# Spin–orbit mixing inferred from the b → X emission of S₂

## Data and model

The $b\,{}^1\Sigma_g^+\to X\,{}^3\Sigma_g^-$ transition borrows intensity through spin–orbit coupling, so its rate measures singlet–triplet mixing. Label the triplet components $X_\Omega$ by their axial angular momentum $\Omega$. These data are made for the exercise and carry independent standard errors:

| Quantity | Value |
|---|---|
| Wavenumber $\nu$ of $b\to X_{\pm1}$ | 7960 ± 2 cm⁻¹ |
| Height $D$ of $X_{\pm1}$ above $X_0$ | 23.5 ± 0.1 cm⁻¹ |
| Einstein coefficient $A$, summed over $X_{\pm1}$ | 0.26 ± 0.02 s⁻¹ |

Model S₂ as closed shells plus two electrons in a $\pi_g$ pair, with fixed nuclei and no other configurations. Energies are in wavenumbers and angular momenta in units of $\hbar$. Writing $\pm$ for each electron's orbital projection $\pm1$ on the bond axis $z$,

$$|{}^1\Sigma\rangle=\tfrac12\big(|{+-}\rangle+|{-+}\rangle\big)(\alpha\beta-\beta\alpha),$$

$$|{}^3\Sigma_0\rangle=\tfrac12\big(|{+-}\rangle-|{-+}\rangle\big)(\alpha\beta+\beta\alpha).$$

The states $|{}^3\Sigma_{\pm1}\rangle$ have the triplet's orbital factor with spins $\alpha\alpha$ and $\beta\beta$. Before mixing, ${}^3\Sigma_0$ lies at zero, ${}^1\Sigma$ at $\Delta>0$, and ${}^3\Sigma_{\pm1}$ at a spin–spin energy $d$. The coupling is

$$H_{\rm SO}=a(l_{1z}s_{1z}+l_{2z}s_{2z}),\qquad a>0.$$

Your task is to find the model's $a$, $\Delta$ and $d$.

## Step 1: Mix the states

**Predict:** which triplet component couples to the singlet?

Each term $l_{iz}s_{iz}$ turns ${}^1\Sigma$ into $\tfrac12\,{}^3\Sigma_0$ and conversely. On ${}^3\Sigma_{\pm1}$ the two terms cancel, so these states are $X_{\pm1}$, unshifted. In the basis $({}^1\Sigma,{}^3\Sigma_0)$,

$$H=\begin{pmatrix}\Delta&a\\a&0\end{pmatrix},\qquad \tan2\theta=\frac{2a}{\Delta},\qquad 0<\theta<\frac{\pi}{4}.$$

The eigenstates, both of symmetry $0^+$, are

$$|b\rangle=\cos\theta\,|{}^1\Sigma\rangle+\sin\theta\,|{}^3\Sigma_0\rangle,\qquad |X_0\rangle=\sin\theta\,|{}^1\Sigma\rangle-\cos\theta\,|{}^3\Sigma_0\rangle.$$

Define $W=\sqrt{\Delta^2+4a^2}$ and $p=\sin^2\theta$. Then $\Delta=W\cos2\theta$, $2a=W\sin2\theta$, and the energies are $E_b=W(1-p)$ and $E_0=-Wp$. Hence

$$\nu=W(1-p)-d,\qquad D=d+Wp.$$

## Step 2: Find the radiating moment

**Predict:** does the mixing open an electric or a magnetic channel?

The electric dipole operator does not act on spin. It therefore cannot connect $b$ to $X_{\pm1}$, and its parallel moment is

$$\langle X_0|\mu_z|b\rangle=\sin\theta\cos\theta\,(\mu_b-\mu_X),$$

where $\mu_b$ and $\mu_X$ are the permanent dipoles of the unmixed singlet and triplet. In a homonuclear molecule inversion symmetry makes both vanish, along with every electric dipole element between $g$ states.

The magnetic moment is $\mathbf m=-\mu_B(\mathbf L+g_e\mathbf S)$, with $g_e>0$. Between $\Sigma$ states $\mathbf L$ has no elements, and $S_z$ annihilates $b$. The transverse spin components act on the triplet part of $b$:

$$\langle X_{\pm1}|m_x|b\rangle=-\frac{g_e\mu_B\sin\theta}{\sqrt2},\qquad \langle X_{\pm1}|m_y|b\rangle=\pm\frac{i\,g_e\mu_B\sin\theta}{\sqrt2}.$$

Within this model, these elements are the sole dipole channel from $b$ to $X$. Their four squared moduli sum to $\sum|m|^2=2g_e^2\mu_B^2p$. The spontaneous magnetic-dipole rate in vacuum, in SI units with $\omega=2\pi c\nu$, is

$$A=\frac{\mu_0\omega^3}{3\pi\hbar c^3}\sum|m|^2=K\nu^3p,\qquad K=\frac{16\pi^2\mu_0g_e^2\mu_B^2}{3\hbar},$$

so $K$ = 2.163 × 10⁻¹⁰ cm³ s⁻¹.

## Step 3: Invert

**Predict:** which combination of the data is free of $d$ and $p$?

It is the sum $\nu+D=W$. The rate supplies $p=A/(K\nu^3)$, and then

$$a=W\sqrt{p(1-p)},\qquad \Delta=W(1-2p),\qquad d=D-Wp.$$

The solution is unique for $0<p<1/2$. The data give $p$ = 0.00238, and

- $a$ = 389 cm⁻¹,
- $\Delta$ = 7945 cm⁻¹,
- $d$ = 4.5 cm⁻¹.

## Step 4: Carry the errors through

**Predict:** which parameter has the largest relative error?

To first order in the data errors,

$$\delta W=\delta\nu+\delta D,\qquad \frac{\delta p}{p}=\frac{\delta A}{A}-3\frac{\delta\nu}{\nu}.$$

Differentiating the inversion formulas gives

$$\delta a=\frac aW\,\delta W+\frac{W\Delta}{2a}\,\delta p,$$

$$\delta\Delta=(1-2p)\,\delta W-2W\,\delta p,\qquad \delta d=\delta D-p\,\delta W-W\,\delta p.$$

Raise each datum in turn by its standard error. Because the data are independent, the resulting shifts add in quadrature to the standard error $\sigma$. All entries are in cm⁻¹.

| Parameter | From $\nu$ | From $D$ | From $A$ | $\sigma$ |
|---|---|---|---|---|
| $a$ | −0.049 | 0.0049 | 15 | 15 |
| $\Delta$ | 2.0 | 0.10 | −2.9 | 3.6 |
| $d$ | 0.0096 | 0.10 | −1.5 | 1.5 |

The square root roughly halves the rate's relative error of 7.7%, leaving 3.8% in $a$. The subtraction $D-Wp$ instead magnifies it by $Wp/d$ = 4.3, so $d$ is the least well determined, at 33%.

Multiplying the shifts of $a$ and $d$ datum by datum and summing gives their covariance. Division by $\sigma_a\sigma_d$ yields a correlation coefficient of -0.998: a higher rate assigns more of $D$ to spin–orbit mixing and leaves less for $d$.

## Step 5: Test a simpler model

**Predict:** could the two energies suffice, with $d$ set to zero?

That choice forces $p=D/W$, so $a=\sqrt{\nu D}$ = 433 cm⁻¹. It predicts $A=K\nu^3D/W$ = 0.321 s⁻¹, which exceeds the given rate by 3.1 times that rate's standard error. The two energies can be fitted with $d=0$; the borrowed intensity is the datum that separates the spin–orbit share of the splitting, $Wp$ = 19.0 cm⁻¹, from $d$.

The test of $d=0$ in Step 5 can be read from a plot of the two shares of the splitting against the rate $A$, with $\nu$ = 7960 cm⁻¹ and $D$ = 23.5 cm⁻¹ held fixed. The spin–orbit share $Wp$ grows in proportion to $A$, so the remainder $d=D-Wp$ falls by 1.5 cm⁻¹ for each standard error of 0.02 s⁻¹ added to the rate. It is 4.5 cm⁻¹ at the given rate of 0.26 s⁻¹ and reaches zero at 0.321 s⁻¹, where spin–orbit mixing accounts for all of $D$.

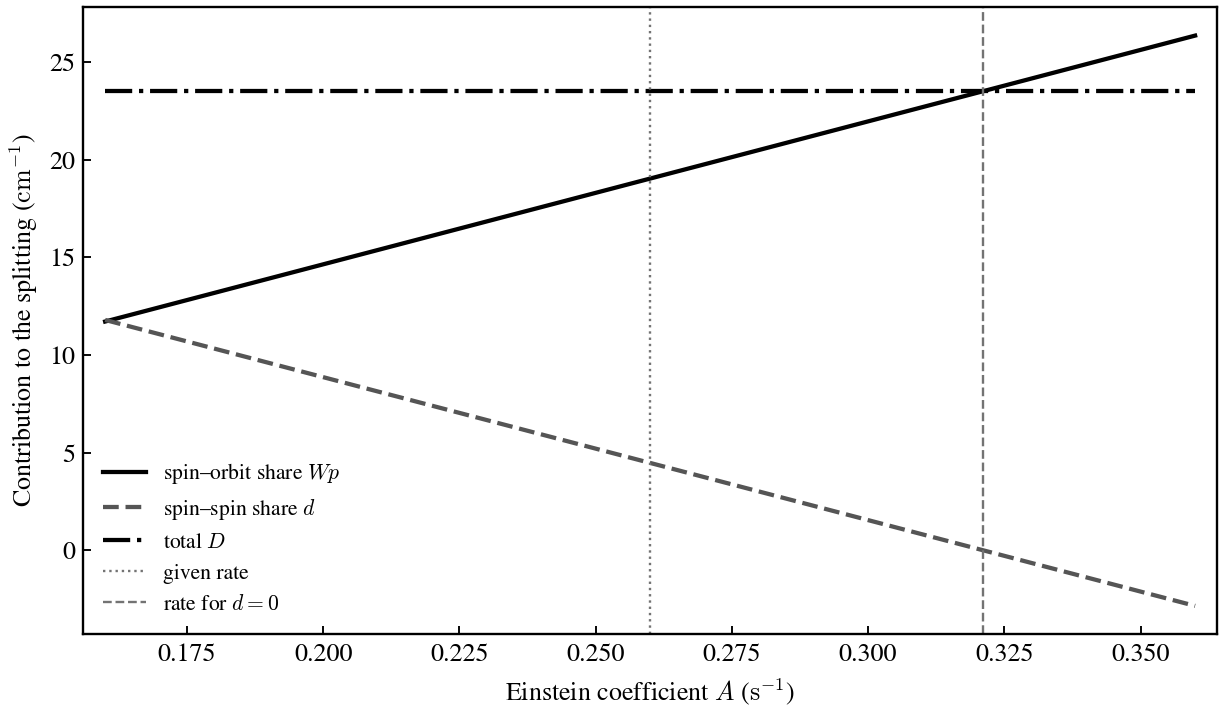

